Pinch-off voltage of a cylindrical junctionless nanowire

1. Premises and conventions

An n-type semiconductor wire of radius R is surrounded by an oxide of thickness t_ox and by a metal gate whose inner surface lies at radius R + t_ox. The derivation rests on these premises.

(a) The wire is long, and its source and drain contacts are both at zero voltage. The structure is unchanged by rotation about its axis and by displacement along it, so the electrostatic potential depends on the distance r from the axis alone.

(b) The donor density N is uniform and every donor is ionised. Holes, charged traps, grain-boundary charge, interface charge and oxide charge are absent.

(c) The permittivities ε_s of the semiconductor and ε_ox of the oxide are constants. Both are absolute permittivities, that is, relative permittivity times ε₀.

(d) In the depletion description the wire consists of a neutral core, r < a, where the electron density equals N, and a depleted shell, a < r < R, which contains no electrons. Section 8 bounds the electron charge that this description omits once the core has vanished.

The elementary charge q is positive. The potential φ(r) is zero where the electron density equals N, hence zero in the neutral core. The radial field E = −dφ/dr is positive when it points outward. The gate voltage V_G is measured from the source.

The flat-band voltage V_FB is the gate voltage at which the field vanishes everywhere. It contains the contact potential difference between gate and wire. Since this difference does not depend on V_G, the potential at the inner surface of the gate is

φ(R + t_ox) = V_G − V_FB.  (1)

The pinch-off voltage V_T is the gate voltage at which the radius a of the neutral core reaches zero.

2. Field in the depleted shell

Apply Gauss's law to a coaxial cylinder of radius r and length L, with a < r < R. By symmetry the field is radial, so no flux leaves through the end faces. The flux of ε_s E through the curved face is 2πrL ε_s E(r). The neutral core contributes no charge, and the shell between a and r contains the donor charge

qNL ∫ₐʳ 2πs ds = πqNL(r² − a²).

Equating flux and charge gives

E(r) = qN(r² − a²)/(2ε_s r),  a < r < R.  (2)

The field vanishes at r = a, in agreement with the zero field of the core. It points outward because the donor charge is positive; the field lines end on negative charge at the gate.

3. Potential across the semiconductor

The potential is continuous and φ(a) = 0. Integrating E = −dφ/dr from a to r gives

φ(r) = −(qN/2ε_s) ∫ₐʳ (s − a²/s) ds.

The two parts of the integral are

∫ₐʳ s ds = (r² − a²)/2  and  ∫ₐʳ (a²/s) ds = a² ln(r/a).

Therefore

φ(r) = −(qN/4ε_s)[r² − a² − 2a² ln(r/a)].  (3)

At the surface of the wire,

φ(R) = −(qN/4ε_s)[R² − a² − 2a² ln(R/a)].  (4)

4. Potential across the oxide

A coaxial cylinder with R < r < R + t_ox encloses the donor charge of the whole shell, πqNL(R² − a²), and the oxide adds none. Gauss's law gives

E(r) = qN(R² − a²)/(2ε_ox r),  R < r < R + t_ox.  (5)

Integration over the oxide yields

φ(R + t_ox) − φ(R) = −[qN(R² − a²)/(2ε_ox)] ln(1 + t_ox/R).  (6)

To write this as a charge divided by a capacitance, refer the shell charge to the surface area 2πRL of the wire:

σ = πqNL(R² − a²)/(2πRL) = qN(R² − a²)/(2R).  (7)

Equation (6) then becomes

φ(R + t_ox) − φ(R) = −σ/C_ox,  C_ox = ε_ox/[R ln(1 + t_ox/R)].  (8)

Thus C_ox is the oxide capacitance per unit area of the wire surface. The area of the larger gate surface does not enter this definition.

5. Gate voltage and core radius

Adding (4) and (8) gives the potential at the gate. With the boundary condition (1),

V_G(a) = V_FB − (qN/4ε_s)[R² − a² − 2a² ln(R/a)] − qN(R² − a²)/(2R C_ox).  (9)

At a = R both drops vanish and V_G = V_FB. To see how the core shrinks, differentiate the square bracket:

d/da [R² − a² − 2a² ln(R/a)] = −2a − 4a ln(R/a) + 2a = −4a ln(R/a).

The term +2a comes from the derivative of the logarithm, d ln(R/a)/da = −1/a. Hence

dV_G/da = (qNa/ε_s) ln(R/a) + qNa/(R C_ox).  (10)

For 0 < a < R both terms are positive. The gate voltage therefore increases strictly with the core radius. Each gate voltage between the pinch-off voltage and V_FB belongs to one core radius, and lowering V_G through this interval shrinks the core continuously from R to zero.

6. The pinch-off voltage

Let a tend to zero in (9). The terms in a² vanish. The remaining term, a² ln(R/a), also vanishes: with y = ln(R/a) it equals R² y exp(−2y), which tends to zero as y grows without bound. The result is

V_T = V_FB − qNR²/(4ε_s) − qNR/(2C_ox).  (11)

Inserting C_ox from (8) gives the equivalent form

V_T = V_FB − qNR² [1/(4ε_s) + ln(1 + t_ox/R)/(2ε_ox)].  (12)

The first drop in (11) is the potential difference between axis and surface of a uniformly charged cylinder. The second is the surface-referred donor charge qNR/2 divided by C_ox. Both lower the pinch-off voltage below V_FB, because a negative gate charge must balance the positive donors.

The same result follows from the differential capacitance. Per unit length, the gate carries the charge Q_G = −πqN(R² − a²), so dQ_G/da = 2πqNa. Dividing by (10) gives the capacitance per unit length C = dQ_G/dV_G, whose reciprocal is

1/C = ln(R/a)/(2πε_s) + ln(1 + t_ox/R)/(2πε_ox).  (13)

These are two cylindrical capacitors in series, the depleted shell and the oxide. The voltage needed to remove the whole core is the integral of dQ_G/C from a = 0 to a = R:

V_FB − V_T = qN ∫₀ᴿ a [ln(R/a)/ε_s + ln(1 + t_ox/R)/ε_ox] da.

Integration by parts gives ∫₀ᴿ a ln(R/a) da = R²/4, while ∫₀ᴿ a da = R²/2. The two contributions reproduce (12).

7. Potential below pinch-off

For V_G < V_T the depletion description contains no core. Gauss's law, now with the donor charge starting at the axis, gives E = qNr/(2ε_s) in the wire. Let φ₀ be the potential on the axis. Then

φ_d(r) = φ₀ − qNr²/(4ε_s),  0 ≤ r ≤ R,  (14)

where the index d denotes the potential of the donors without electrons. The oxide drop is −qNR/(2C_ox), so (1) requires

V_G − V_FB = φ₀ − qNR²/(4ε_s) − qNR/(2C_ox).

Subtracting (11) leaves

φ₀ = V_G − V_T.  (15)

Below pinch-off the donor charge is exhausted, and a change of gate voltage shifts the potential of the whole wire by the same amount. At V_G = V_T the axis is at φ₀ = 0, which joins this solution continuously to that of Section 5.

8. Bound on the omitted electron charge

Now restore the electrons. Let them be in thermal equilibrium at temperature T and obey Boltzmann statistics. With the chosen zero of potential their density is

n(r) = N exp[φ(r)/φ_t],  φ_t = k_B T/q,  (16)

where φ is the self-consistent potential, with the electron charge included. Compare it with φ_d at the same gate voltage, V_G ≤ V_T, and define ψ = φ_d − φ. The donor charge cancels in the difference of the two Poisson equations. Since the field vanishes on the axis in both cases, one integration gives

r ε(r) dψ/dr = −q ∫₀ʳ n(s) s ds,  (17)

with ε = ε_s in the wire, ε = ε_ox in the oxide and n = 0 in the oxide. The right side is never positive, so ψ does not increase outward. Both potentials satisfy (1), hence ψ = 0 at the gate. It follows that ψ ≥ 0 throughout, that is, φ ≤ φ_d. Because the exponential in (16) increases with φ,

n(r) ≤ N exp[φ_d(r)/φ_t].  (18)

Introduce the dimensionless semiconductor drop u = qNR²/(4ε_s φ_t). Equations (14) and (15) turn the exponent into (V_G − V_T)/φ_t − u r²/R². Let f be the number of electrons in the wire divided by the number of donors. Integrating (18) over the cross-section and dividing by πR²N gives

f ≤ exp[(V_G − V_T)/φ_t] · (2/R²) ∫₀ᴿ exp(−u r²/R²) r dr.

The substitution w = r²/R², with dw = 2r dr/R², reduces the integral factor to ∫₀¹ exp(−uw) dw. Thus

f ≤ exp[(V_G − V_T)/φ_t] · [1 − exp(−u)]/u.  (19)

This bound includes the reaction of the electrons on the potential. To keep f at or below a chosen fraction f₁, it is sufficient that V_G ≤ V_T and

V_G − V_T ≤ φ_t ln{f₁ u/[1 − exp(−u)]}.  (20)

Full depletion in the sense of a small electron fraction is therefore reached at gate voltages given by (20), whereas V_T marks the disappearance of the neutral core in the depletion description.

9. Sensitivity to dimensions and doping

Differentiate (12) at constant V_FB. For the radius, at fixed oxide thickness,

d/dR [R² ln(1 + t_ox/R)] = 2R ln(1 + t_ox/R) − R t_ox/(R + t_ox),

which gives

∂V_T/∂R = −qNR {1/(2ε_s) + [ln(1 + t_ox/R) − t_ox/(2(R + t_ox))]/ε_ox}.  (21)

The sign is negative for every positive t_ox. Indeed, with x = t_ox/R, ln(1 + x) is the integral of 1/(1 + s) from 0 to x and exceeds x/(1 + x), which in turn exceeds half that value. The inner bracket in (21) is therefore positive.

For the oxide thickness at fixed radius,

∂V_T/∂t_ox = −qNR²/[2ε_ox(R + t_ox)].  (22)

For the doping, V_T − V_FB is proportional to N, so

N ∂V_T/∂N = V_T − V_FB.  (23)

A thicker wire, a thicker oxide and a higher doping each lower the pinch-off voltage.

10. Numerical illustration

Consider a model of a vertical polysilicon channel with R = 15 nm, N = 3 × 10¹⁸ cm⁻³ and t_ox = 6 nm at T = 300 K. The assumed relative permittivities are 12 for the channel and 4 for the oxide, and the assumed flat-band voltage is 0.6 V. Premise (b) excludes charge at the grain boundaries. The results below belong to this model.

Equation (8) gives C_ox = 0.00702 F/m². The two drops in (11) are

qNR²/(4ε_s) = 0.254 V,

qNR/(2C_ox) = 0.514 V.

The oxide takes the larger part. The pinch-off voltage is

V_T = V_FB − 0.254 V − 0.514 V = −0.168 V.

It is negative, so a neutral core remains at V_G = 0. Solving (9) for this gate voltage gives a core radius a = 5.42 nm, and the core occupies 13.1 percent of the cross-section. For the pinch-off voltage to be positive with the same wire and oxide, V_FB would have to exceed the sum of the two drops, 0.768 V.

The thermal voltage is φ_t = 25.9 mV, and u = 9.84. By (20), the electrons number at most 1 percent of the donors once V_G lies 59.9 mV or more below V_T, that is, at or below −0.228 V.

The sensitivities (21) and (22) are ∂V_T/∂R = −73.3 mV/nm and ∂V_T/∂t_ox = −72.7 mV/nm. By (23), a relative increase of the doping by 1 percent changes V_T by −7.68 mV.

The pinch-off voltage V_T from (12) is plotted against the wire radius R for three doping densities, with t_ox = 6 nm, V_FB = 0.6 V and the relative permittivities of the model held fixed. Each curve falls as the wire becomes thicker, and more steeply at higher doping. Where a curve crosses zero, the neutral core just vanishes at V_G = 0; in thicker wires of the same doping a core remains at that gate voltage.

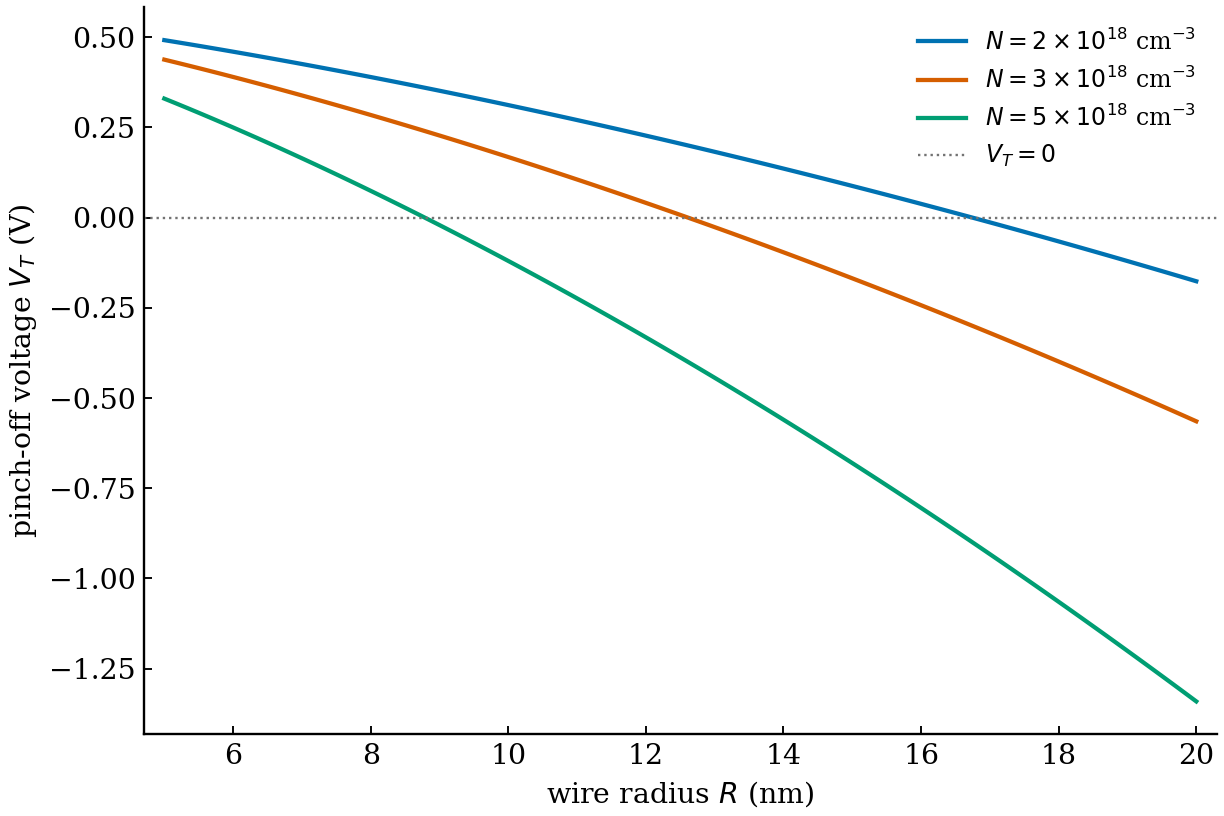

